# How the thermal stress in a flash-heated silicon wafer responds to one change at a time

## The question

A flash deposits an energy per area $\Phi$ = 20 J/cm² in the front face of a (001) silicon plate of thickness $h$ = 0.725 mm, at a constant rate during $t_p$ = 1 ms. I want the sign and size of the change in the end-of-pulse stress when I make one of these changes:

1. add a uniform and a linear temperature profile;
2. deliver the same energy in a quarter of the time;
3. keep the flux and let the pulse last four times as long;
4. halve the thickness;
5. share the flash equally between the two faces;
6. hold the plate flat;
7. take a (111) plate.

For each I predict first and calculate afterwards.

## Premises

I measure $z$ from the mid-plane, with the front face at $z=+h/2$, and write $u=z/h$. Tension is positive. The temperature rise $\theta$ above a uniform preheat depends on $z$ and on the time $t$. The plate is homogeneous, linearly elastic and free of load. I leave out inertia, take the deflection small against $h$ and the radius $R$ large against $h$, and consider points far from the rim, where Saint-Venant's principle lets me impose the rim conditions as resultants.

The compiled values I use are $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa (Oses 2018), the linear expansion $\alpha$ = 2.6 ppm/K at 293 K (Kaye and Laby Online), and the thermal conductivity $k$ = 130 W/(m K) (Ioffe Institute). For the heat capacity per volume I assume $c$ = 2.0 J/(cm³ K). I hold all of these independent of temperature. Stresses, temperatures and curvatures below therefore belong to this constant-coefficient model.

## The stress is what a straight line leaves over

An equal biaxial stress $\sigma_{xx}=\sigma_{yy}=\sigma(z)$, with all other components zero, satisfies equilibrium and leaves the faces free. With $\mathbf n$ the plate normal, it splits into a hydrostatic part $\tfrac23\sigma\mathbf 1$ and a deviator $-\sigma(\mathbf{nn}-\tfrac13\mathbf 1)$. In the cubic axes this deviator is diagonal for $\mathbf n$ along [001], where it meets the shear modulus $G=(C_{11}-C_{12})/2$. It is purely off-diagonal for $\mathbf n$ along [111], where it meets $G=C_{44}$. In both cases the elastic in-plane strain is $\sigma/M$, with

$$\frac1M=\frac{2}{3(C_{11}+2C_{12})}+\frac{1}{6G}. \tag{1}$$

For an isotropic solid with Young's modulus $E$ and Poisson's ratio $\nu$, this reduces to $M=E/(1-\nu)$. For the (001) plate, $M$ = 180 GPa.

For strains that vary with $z$ alone, compatibility requires the total in-plane strain to be linear, $\varepsilon_0+\kappa z$. A positive curvature $\kappa$ makes the front face convex. Hooke's law gives $\sigma=M(\varepsilon_0+\kappa z-\alpha\theta)$. A free plate carries no net force and no net moment, so $\int\sigma\,dz=0$ and $\int\sigma z\,dz=0$, with integrals across the thickness. Since $\int z\,dz=0$ and $\int z^2dz=h^3/12$,

$$\varepsilon_0=\frac{\alpha}{h}\int\theta\,dz,\qquad \kappa=\frac{12\alpha}{h^3}\int\theta z\,dz, \tag{2}$$

$$\sigma(z)=M\alpha\left[-\theta(z)+\frac1h\int\theta\,dz+\frac{12z}{h^3}\int\theta z\,dz\right]. \tag{3}$$

The last two terms are the projections of $\theta$ on the orthogonal functions $1$ and $z$, so together they are the least-squares straight line through the profile. The plate is compressed where it is hotter than that line and stretched where it is cooler.

## The tool for predicting

Differentiating (3) twice and using the heat equation $c\,\partial_t\theta=k\,\partial_z^2\theta$, I get

$$\partial_z^2\sigma=-M\alpha\,\frac{c}{k}\,\partial_t\theta .$$

I let the flux $q=\Phi/t_p$ enter at the front surface and allow no heat loss from either face. Once the transient has decayed, every depth warms at the same rate $q/(ch)$. The stress is then a parabola, fixed by zero force and zero moment:

$$\sigma=\sigma_*\left(\frac1{24}-\frac{u^2}{2}\right),\qquad \sigma_*=\frac{M\alpha qh}{k}. \tag{4}$$

Both faces sit at $-\sigma_*/12$ and the mid-plane at $+\sigma_*/24$. This long-pulse stress is proportional to flux and thickness, and independent of how long the flux has been on.

## The tool for calculating

With $\tau=kt/(ch^2)$ and $e_n=\exp(-n^2\pi^2\tau)$, the solution that starts from $\theta=0$ is $\theta=(qh/k)\,\Theta$, where

$$\Theta=\tau+\frac{u^2}{2}+\frac u2-\frac1{24}-\frac{2}{\pi^2}\sum_{n\ge1}\frac{e_n}{n^2}\cos\left[n\pi\left(\tfrac12-u\right)\right]. \tag{5}$$

The polynomial supplies the slope 1 at the front and 0 at the back, and the cosine series cancels it at $\tau=0$. The mean of $\Theta$ is $\tau$. The integral of $u$ times the $n$th cosine is $2/(n\pi)^2$ for odd $n$ and zero for even $n$. Equations (2) and (3) then give

$$\kappa=\frac{\alpha q}{k}B,\qquad B=\frac12-\frac{48}{\pi^4}\sum_{n\ \mathrm{odd}}\frac{e_n}{n^4},\qquad \sigma=\sigma_*\,(-\Theta+\tau+Bu). \tag{6}$$

At the front face I write $\sigma_f=-\sigma_*g/12$, with

$$g(\tau)=1+\frac{288}{\pi^4}\sum_{n\ \mathrm{odd}}\frac{e_n}{n^4}-\frac{24}{\pi^2}\sum_{n\ge1}\frac{e_n}{n^2}. \tag{7}$$

The slowest mode contributes $a_1e_1$ to $g$, where $a_1=(24/\pi^2)(12/\pi^2-1)$ = 0.525. This mode is odd in $u$: it adds compression at the front and removes the same amount at the back. My predictions use the parabola (4) and this one correction. My calculations use twelve terms of each series.

## The baseline

At the end of the pulse $\tau_0$ = 0.124, $g$ = 1.15 and $B$ = 0.355, and the stress scale is $\sigma_*$ = 523 MPa. The front has warmed by 443 K. The stress is −50.1 MPa at the front, 21.6 MPa at the mid-plane and −36.6 MPa at the back. The back is compressed although it is the coolest plane, because it lies above the fitted line.

The curvature is 1.42 m⁻¹. The small-deflection premise, $\kappa R^2/2\ll h$, thus restricts the free plate to a wafer piece with $h\ll R\ll\sqrt{2h/\kappa}$ = 32.0 mm.

Below, $r$ is the front-face stress after a change divided by its baseline value, so $r>1$ means more compression.

## 1. A hotter start and a steady gradient

I raise the preheat by 100 K and add a steady heat flow through the plate that keeps the front $\delta$ = 20 K above the back, without shifting the mean.

**Prediction.** The heat equation is linear, so these additions superpose on the flash profile. They form a straight line, which the fit absorbs completely. I expect $r=1$, and a curvature larger by $\alpha\delta/h$.

**Calculation.** Putting the summed profile into (3) returns a front stress of −50.1 MPa, the baseline value. The curvature rises by 0.0717 m⁻¹.

## 2. The same energy in a quarter of the time

**Prediction.** The flux is four times larger, so (4) suggests $r\approx4$. The front temperature follows another law. Treating the plate as a half-space, I have $\theta_f=2q\sqrt{t/(\pi kc)}$, which at fixed $\Phi$ scales as $t_p^{-1/2}$ and should double. The same heat sits nearer the front, so its moment and the curvature should grow. They cannot exceed the values for all the heat placed at the face, where (2) gives $\kappa=6\alpha\Phi/(ch^2)$ = 2.97 m⁻¹.

**Calculation.** At $\tau_0/4$ I find $g$ = 1.19, so $r$ = 4.14 and the front stress is −208 MPa. The front temperature rise grows by a factor of 2.00, and the curvature reaches 2.18 m⁻¹. The compression per kelvin of front heating has about doubled.

## 3. The same flux for four times as long

**Prediction.** The plate receives four times the energy, and by (5) its front should warm by about $(qh/k)(4\tau_0+\tfrac13)$ = 924 K. The scale $\sigma_*$ is unchanged, while the slowest mode has more time to decay. I therefore expect the hotter plate to be *less* compressed at the front and more compressed at the back. Removing that mode gives

$$r\approx\frac{1}{1+a_1\exp(-\pi^2\tau_0)}, \tag{8}$$

which is 0.866.

**Calculation.** At $4\tau_0$ I find $g$ = 1.004 and $r$ = 0.873. The front has warmed by 922 K, and the back stress has moved to −43.4 MPa.

This reduction concerns the end of the pulse. Solving $dg/d\tau=0$ locates a maximum $g$ = 1.23 at $\tau$ = 0.0538, or 0.435 ms after the flash begins. Both the baseline pulse and the longer one pass through that instant, with a front stress of −53.7 MPa. Lengthening the pulse leaves this peak unchanged.

The front-face compression $g$ at constant flux, plotted against $\tau$, rises to this peak and then relaxes to the value $g=1$ of the parabola (4). The estimate $1+a_1e_1$ behind (8) follows the full series (7) closely at the end of the baseline pulse, $\tau_0$ = 0.124, and beyond, but it misses the peak. The short pulse of change 2 ends before the peak, where the estimate gives 1.39 instead of 1.19.

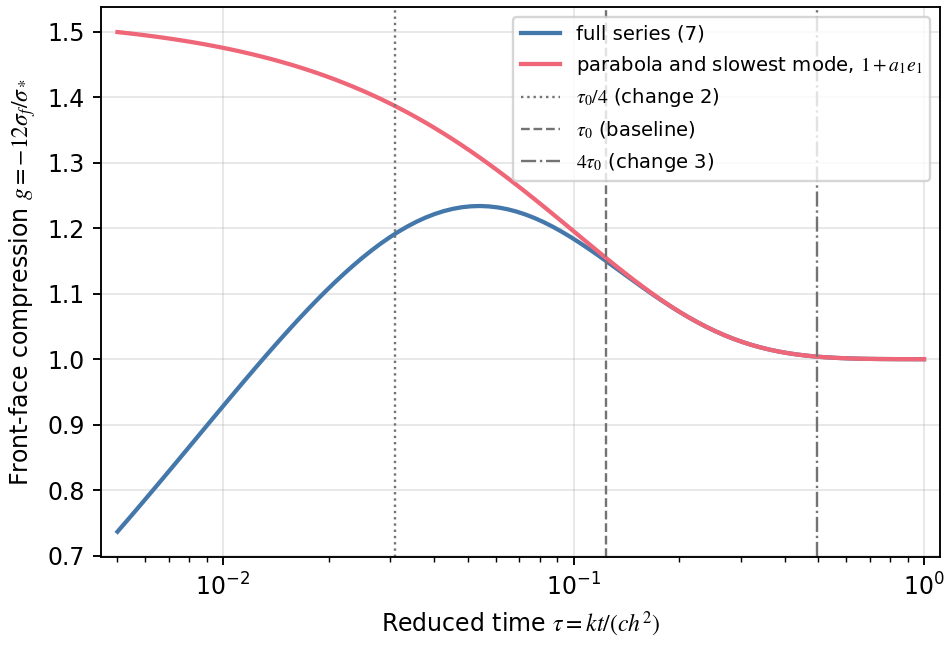

## 4. Half the thickness

**Prediction.** With the pulse unchanged, $\sigma_*$ halves. Also $\tau$ becomes $4\tau_0$, which brings in the factor (8) again. I expect $r\approx$ 0.433. The curvature scale $\alpha q/k$ contains no thickness, and $B$ rises with $\tau$ towards $1/2$. The plate should bend more, by a factor below $1/(2B)$ = 1.41, with $B$ at its baseline value.

**Calculation.** I find $r$ = 0.436 and a curvature larger by a factor of 1.40. The front warms by 461 K. Stress and curvature have responded in opposite directions. The small-deflection premise now requires $R\ll$ 19.1 mm.

## 5. Half the flash on each face

**Prediction.** By superposition the new profile is the even part of the baseline profile. Its moment vanishes, so the plate stays flat. Equation (3) maps even profiles to even stresses and odd profiles to odd stresses, so the new stress is the even part of the baseline stress. The parabola (4) is even and survives, whereas the slowest mode drops out. I expect (8) once more, $r\approx$ 0.866, and an unchanged mid-plane stress.

**Calculation.** Each face carries the average of the two baseline face stresses, −43.4 MPa, so $r$ = 0.865. Each face warms by 230 K. The compression per kelvin of surface heating is therefore 1.66 times the baseline value, although the bow has gone.

## 6. The plate held flat

I impose $\kappa=0$ through a constraint that supplies a bending moment, but exerts no in-plane force and draws no heat.

**Prediction.** The zero-force condition remains and the zero-moment condition is lost, so the last term of (3) disappears. That adds $-M\kappa z=-\sigma_*Bu$ to the stress, with $\kappa$ the curvature of the free plate. The front gains compression and the back gains tension:

$$r=1+\frac{6B}{g}.$$

For a long pulse the front would reach $-\sigma_*/3$ and the back $+\sigma_*/6$, giving $r=4$. The baseline has $0<B<1/2$ and $g>1$, so I expect $1<r<4$.

**Calculation.** I find $r$ = 2.85 and a front stress of −143 MPa. The back stress changes sign, from −36.6 MPa to a tension of 56.1 MPa.

## 7. A (111) plate

**Prediction.** Expansion and conduction are isotropic in a cubic crystal, so the temperature stays the same. The curvature (2) contains no modulus and stays the same too. In (1), $G$ rises from 50.9 GPa to 79.51 GPa, a factor of 1.56, while the hydrostatic term is unchanged. Every stress should grow by a common factor between 1 and that ratio.

**Calculation.** Equation (1) gives $M$ = 229 GPa, so $r$ = 1.27.

## The responses side by side

All entries refer to the end of the pulse, with $\theta_f$ measured from the baseline preheat.

| Case | $\theta_f$ (K) | Front stress (MPa) | Mid-plane stress (MPa) | Back stress (MPa) | $\kappa$ (m⁻¹) |
|---|---|---|---|---|---|
| Baseline | 443 | -50.1 | 21.6 | -36.6 | 1.42 |
| 1. Line added | 553 | -50.1 | 21.6 | -36.6 | 1.49 |
| 2. Shorter, same energy | 885 | -207.5 | 56.1 | -78.0 | 2.18 |
| 3. Longer, same flux | 922 | -43.7 | 21.8 | -43.4 | 1.99 |
| 4. Half thickness | 461 | -21.9 | 10.9 | -21.7 | 1.99 |
| 5. Both faces | 230 | -43.4 | 21.6 | -43.4 | 0 |
| 6. Held flat | 443 | -142.8 | 21.6 | 56.1 | 0 |
| 7. (111) | 443 | -63.6 | 27.4 | -46.5 | 1.42 |

I conclude that curvature does not determine the stress. Change 1 alters the curvature at fixed stress, and change 7 alters the stress at fixed curvature. Changes 5 and 6 both give a flat plate, yet their front stresses differ by a factor of 3.29. In the free plate the curvature measures the linear part of the temperature profile, and the stress measures what remains once the constant and linear parts are removed.